# Low-temperature series of the Ising model by overturned spins

## Premises

I place spins $s_i=\pm1$ on the $N=L^d$ sites of a square ($d=2$) or simple cubic ($d=3$) lattice with periodic boundaries and even side $L\ge4$. Each site has $z=2d$ nearest neighbours, so there are $zN/2$ bonds. Since $L$ is even, the sites form two sublattices and every bond joins one to the other; hence no three bonds form a triangle. The energy is

$$H=-J\sum_{\langle ij\rangle}s_is_j-h\sum_i s_i ,\qquad J>0,\quad h>0,$$

with each bond counted once. In the canonical ensemble $Z=\sum_{\{s\}}e^{-H/k_BT}$, and I abbreviate

$$K=\frac{J}{k_BT},\qquad u=e^{-4K},\qquad y=e^{-2h/k_BT}.$$

I want $\ln Z/N$ and the magnetisation per site $m=\langle s_i\rangle$ as series in $u$. I take $N\to\infty$ first and $h\to0^+$ second, so that the field selects the state with all spins up. By the convergence theorem for the Peierls contour expansion of the nearest-neighbour ferromagnet in $d\ge2$, the series represent these limits for sufficiently small $u$. My task is to find the coefficients.

## Step 1: the weight of a set of overturned spins

The ground state has energy $E_0=-N(zJ/2+h)$. I label any other configuration by its set of overturned spins. Let the set have $n$ sites, and let $b$ bonds have both ends in it.

The $n$ sites carry $zn$ bond ends, and each internal bond uses two of them. Each remaining end belongs to a bond between opposite spins, which I call broken. The number of broken bonds is therefore

$$p=zn-2b .$$

Breaking a bond raises its energy from $-J$ to $+J$, and overturning a spin costs $2h$ in the field. Thus $E-E_0=2Jp+2hn$, and the Boltzmann weight relative to the ground state is $u^{p/2}y^n$. Sorting the configurations by $n$, I get

$$Z=e^{-E_0/k_BT}\,\Lambda,\qquad \Lambda=1+\sum_{n\ge1}\Lambda_ny^n,\qquad \Lambda_n=\sum_{\text{sets of }n\text{ sites}}u^{zn/2-b}. \tag{1}$$

## Step 2: counting one, two and three spins

**One spin.** There are $N$ positions, each with $b=0$:

$$\Lambda_1=Nu^{z/2}.$$

**Two spins.** An adjacent pair has $b=1$, and there is one such pair for each bond. For a separated pair, the second spin must avoid the first and its $z$ neighbours, and I divide by 2 because the order of choice is immaterial:

$$\Lambda_2=\frac{Nz}{2}\,u^{z-1}+\frac{N(N-1-z)}{2}\,u^{z}.$$

**Three spins.** Without triangles, $b$ is 2, 1 or 0. A set with $b=2$ is a central site with two of its neighbours, which gives $M_2=Nz(z-1)/2$ sets.

A set with $b=1$ is an adjacent pair and a detached spin. The two sites of the pair share no neighbour, so they exclude $2+2(z-1)=2z$ sites, and $M_1=Nz(N-2z)/2$.

The remaining $M_0=\binom N3-M_1-M_2$ sets have $b=0$. Hence

$$\Lambda_3=M_2\,u^{3z/2-2}+M_1\,u^{3z/2-1}+M_0\,u^{3z/2}.$$

## Step 3: taking the logarithm

Since $\Lambda_n$ grows as $N^n$, I cannot truncate $\Lambda$ itself when $N\to\infty$. I expand its logarithm instead, using $\ln(1+x)=x-x^2/2+x^3/3-\dots$:

$$\ln\Lambda=\Lambda_1y+\left(\Lambda_2-\tfrac12\Lambda_1^2\right)y^2+\left(\Lambda_3-\Lambda_1\Lambda_2+\tfrac13\Lambda_1^3\right)y^3+\dots$$

At order $y^2$, the term $\tfrac12N^2u^z$ of the separated pairs cancels against $\tfrac12\Lambda_1^2$ and leaves $-\tfrac12N(z+1)u^z$. This negative term removes the placements in which two independent spins would coincide or touch.

At order $y^3$, the coefficient of $u^{3z/2-1}$ is $M_1-N^2z/2=-Nz^2$. That of $u^{3z/2}$ is

$$M_0-\frac{N^2(N-1-z)}{2}+\frac{N^3}{3}=N\left[\frac{z(z+1)}{2}+\frac13\right].$$

So $\ln\Lambda=N\sum_n g_ny^n$, with

$$\begin{aligned}
g_1&=u^{z/2},\\
g_2&=\frac z2\,u^{z-1}-\frac{z+1}{2}\,u^{z},\\
g_3&=\frac{z(z-1)}{2}\,u^{3z/2-2}-z^2u^{3z/2-1}+\left[\frac{z(z+1)}{2}+\frac13\right]u^{3z/2}.
\end{aligned}\tag{2}$$

The higher powers of $N$ cancel at every order. Indeed, (1) is the grand partition function of a gas with activity $yu^{z/2}$, at most one particle per site, and a factor $1/u$ for each adjacent pair. Mayer's linked-cluster theorem makes the coefficient of $y^n$ in $\ln\Lambda$ a sum over connected clusters of $n$ points. For $L>n$ no such cluster wraps around the lattice, so translation invariance gives $N$ times a function independent of $N$.

The magnetisation is $m=(k_BT/N)\,\partial\ln Z/\partial h$, and $k_BT\,\partial y/\partial h=-2y$. Therefore

$$\frac{\ln Z}{N}=\frac{zK}{2}+\frac{h}{k_BT}+\sum_n g_ny^n,\qquad m=1-2\sum_n n\,g_ny^n. \tag{3}$$

## Step 4: which sets contribute to a given power of u

Equation (3) is ordered by the number of spins. To order it by powers of $u$, I need a lower bound on $p$ at given $n$. For $L>n$, a lattice line that meets the set is a ring containing both spin directions, so it has at least two broken bonds.

On the square lattice, let the set meet $r$ rows and $c$ columns. Then $n\le rc$, and the inequality of arithmetic and geometric means gives

$$\frac p2\ge r+c\ge2\sqrt{rc}\ge2\sqrt n .$$

On the simple cubic lattice, let the set meet $A_1$, $A_2$, $A_3$ lines along the three axes. The Loomis–Whitney inequality states that $n^2\le A_1A_2A_3$, so

$$\frac p2\ge A_1+A_2+A_3\ge3(A_1A_2A_3)^{1/3}\ge3n^{2/3}.$$

The function $g_n$ also contains products $\Lambda_{n_1}\Lambda_{n_2}\cdots$ with $n_1+n_2+\dots=n$. Both $\sqrt n$ and $n^{2/3}$ are strictly subadditive, so these products start at powers strictly above the bound for $n$. The bounds therefore hold for $g_n$ as well.

Each power of $u$ thus receives finitely many contributions, and I may set $y=1$ term by term. In zero field,

$$\boxed{\frac{\ln Z}{N}=\frac{zJ}{2k_BT}+\phi(u),\qquad \phi=u^{z/2}+\frac z2u^{z-1}-\frac{z+1}{2}u^z+\sum_{n\ge3}g_n}\tag{4}$$

By (2), $g_3$ starts at $u^{3z/2-2}$. This lies beyond $u^z$ for $z=6$ but coincides with it for $z=4$, so I treat the two lattices separately.

## Step 5: the two series

**Simple cubic lattice.** For $n\ge4$ the bound gives $p/2\ge3\cdot4^{2/3}>7$. Hence $g_1$, $g_2$ and $g_3$ fix everything through $u^7$, and (2) and (3) with $z=6$ give

$$\boxed{\begin{aligned}\phi&=u^3+3u^5-\tfrac72u^6+15u^7+O(u^8),\\ m&=1-2u^3-12u^5+14u^6-90u^7+O(u^8).\end{aligned}}\tag{5}$$

**Square lattice.** For $n\ge5$ the bound gives $p/2>4$. For $n=4$, reaching $p/2=4$ requires $r=c=2$ and $b=4$, which is the $2\times2$ block. It has $N$ positions, so $g_4=u^4+O(u^5)$.

Pairs, triples and blocks thus all contribute to $u^4$. In $\phi$ the coefficient is $-\tfrac52+6+1=\tfrac92$. In $\sum_n ng_n$ it is $-5+18+4=17$. Hence

$$\boxed{\begin{aligned}\phi&=u^2+2u^3+\tfrac92u^4+O(u^5),\\ m&=1-2u^2-8u^3-34u^4+O(u^5).\end{aligned}}\tag{6}$$

## Step 6: a check on the square lattice

For the infinite square lattice in zero field, Onsager's free energy reads, in my variables,

$$\phi=\ln(1+u)+\frac1\pi\int_0^{\pi/2}\ln\frac{1+\sqrt{1-16w\sin^2t}}{2}\,dt,\qquad w=\frac{u(1-u)^2}{(1+u)^4}. \tag{7}$$

Expanding the integrand in $w$ and integrating term by term, I find

$$\phi=\ln(1+u)-\sum_{j\ge1}\frac{1}{4j}\binom{2j}{j}^2w^j .$$

The terms $j\le4$ give $u^2+2u^3+\tfrac92u^4$ through fourth order, in agreement with (6).

Yang's spontaneous magnetisation is

$$m=\left[1-\frac{16u^2}{(1-u)^4}\right]^{1/8},\qquad u<u_c=3-2\sqrt2, \tag{8}$$

where $u_c$ is the zero of the bracket and marks the transition. Its Taylor series reproduces the second line of (6).

## Numerical illustration: a c(2×2) adlayer

I take a model of atoms from a process gas adsorbed on the square (100) face of a wiring metal. The sites are rigid and equivalent, with occupations $\nu_i=0$ or $1$, and the atoms have no internal states. Atoms on adjacent sites repel with energy $\varepsilon>0$. The layer exchanges atoms with a reservoir whose chemical potential $\mu$ I measure from the energy of an isolated adsorbed atom.

Substituting $\nu_i=(1+\sigma_i)/2$ and using $z=4$, I obtain

$$\varepsilon\sum_{\langle ij\rangle}\nu_i\nu_j-\mu\sum_i\nu_i=\frac\varepsilon4\sum_{\langle ij\rangle}\sigma_i\sigma_j+\left(\varepsilon-\frac\mu2\right)\sum_i\sigma_i+\frac N2(\varepsilon-\mu).$$

I choose $\mu=2\varepsilon$, which removes the linear term. I then set $s_i=\sigma_i$ on sublattice A and $s_i=-\sigma_i$ on sublattice B, which reverses the sign of every bond product. The grand partition function of the adlayer becomes $e^{N\varepsilon/2k_BT}Z$, with $Z$ the canonical partition function of the ferromagnet and

$$J=\frac\varepsilon4,\qquad u=e^{-\varepsilon/k_BT}.$$

The state with all spins up is the c(2×2) domain with A full and B empty. One overturned spin is a vacancy on A or an extra atom on B; either costs $2\varepsilon$ and has weight $u^2$. An adjacent overturned pair is an atom moved from A to a neighbouring B site, where it touches three atoms and has weight $u^3$.

The sublattice coverages are $\theta_A=(1+m)/2$ and $\theta_B=(1-m)/2$, so the mean coverage is $\tfrac12$. By (6), the fraction of wrongly occupied sites is

$$\delta=\frac{1-m}{2}=u^2+4u^3+17u^4+O(u^5).$$

The grand potential is $\Omega=-N(\varepsilon+k_BT\phi)$. Differentiating at fixed $\mu$ gives the configurational entropy $S=-\partial\Omega/\partial T$:

$$\frac{S}{Nk_B}=\phi+\frac{\varepsilon}{k_BT}\left(2u^2+6u^3+18u^4+\dots\right).$$

I assume a repulsion $\varepsilon$ = 0.1 eV and take $T$ = 400 K. Then $J$ = 25 meV and $u$ = 0.0550. The model's transition temperature is $T_c=\varepsilon/[k_B\ln(3+2\sqrt2)]$ = 658 K, so the layer is in the ordered phase and (8) applies.

| Terms kept | $\phi$ | $\delta$ | Shortfall of $\delta$ from (8) |
|---|---|---|---|
| through $u^2$ | 0.003021 | 0.003021 | 22 % |
| through $u^3$ | 0.003353 | 0.003685 | 5.3 % |
| through $u^4$ | 0.003394 | 0.003840 | 1.3 % |
| closed forms (7), (8) | 0.003401 | 0.003892 | 0 |

Each of these orders brings both quantities closer to the closed forms. If I keep $g_1$ and $g_2$ and drop the triples and blocks, I get $\delta=u^2+4u^3-5u^4$ = 0.003639. This falls short by 6.5 %, more than the series stopped at $u^3$ does.

Through order $u^4$, the model adlayer has the order parameter $m=\theta_A-\theta_B$ = 0.9923, against 0.9922 from (8), and a configurational entropy of 0.0243 $k_B$ per site.

Each added order follows the closed form (8) to a higher temperature, as the plot of $m$ against $T$ shows for the series (6) stopped at $u^2$, $u^3$ and $u^4$, with $\varepsilon$ = 0.1 eV and $\mu=2\varepsilon$ held fixed. All three truncations lie above the closed form, and they pass smoothly through $T_c$ = 658 K, where the exact order parameter falls to zero. A few terms thus describe the well-ordered layer but cannot locate its transition.

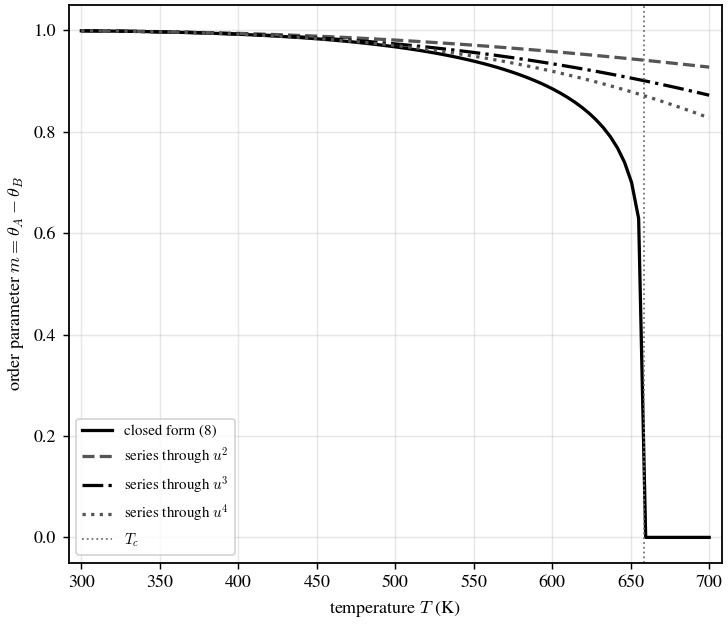

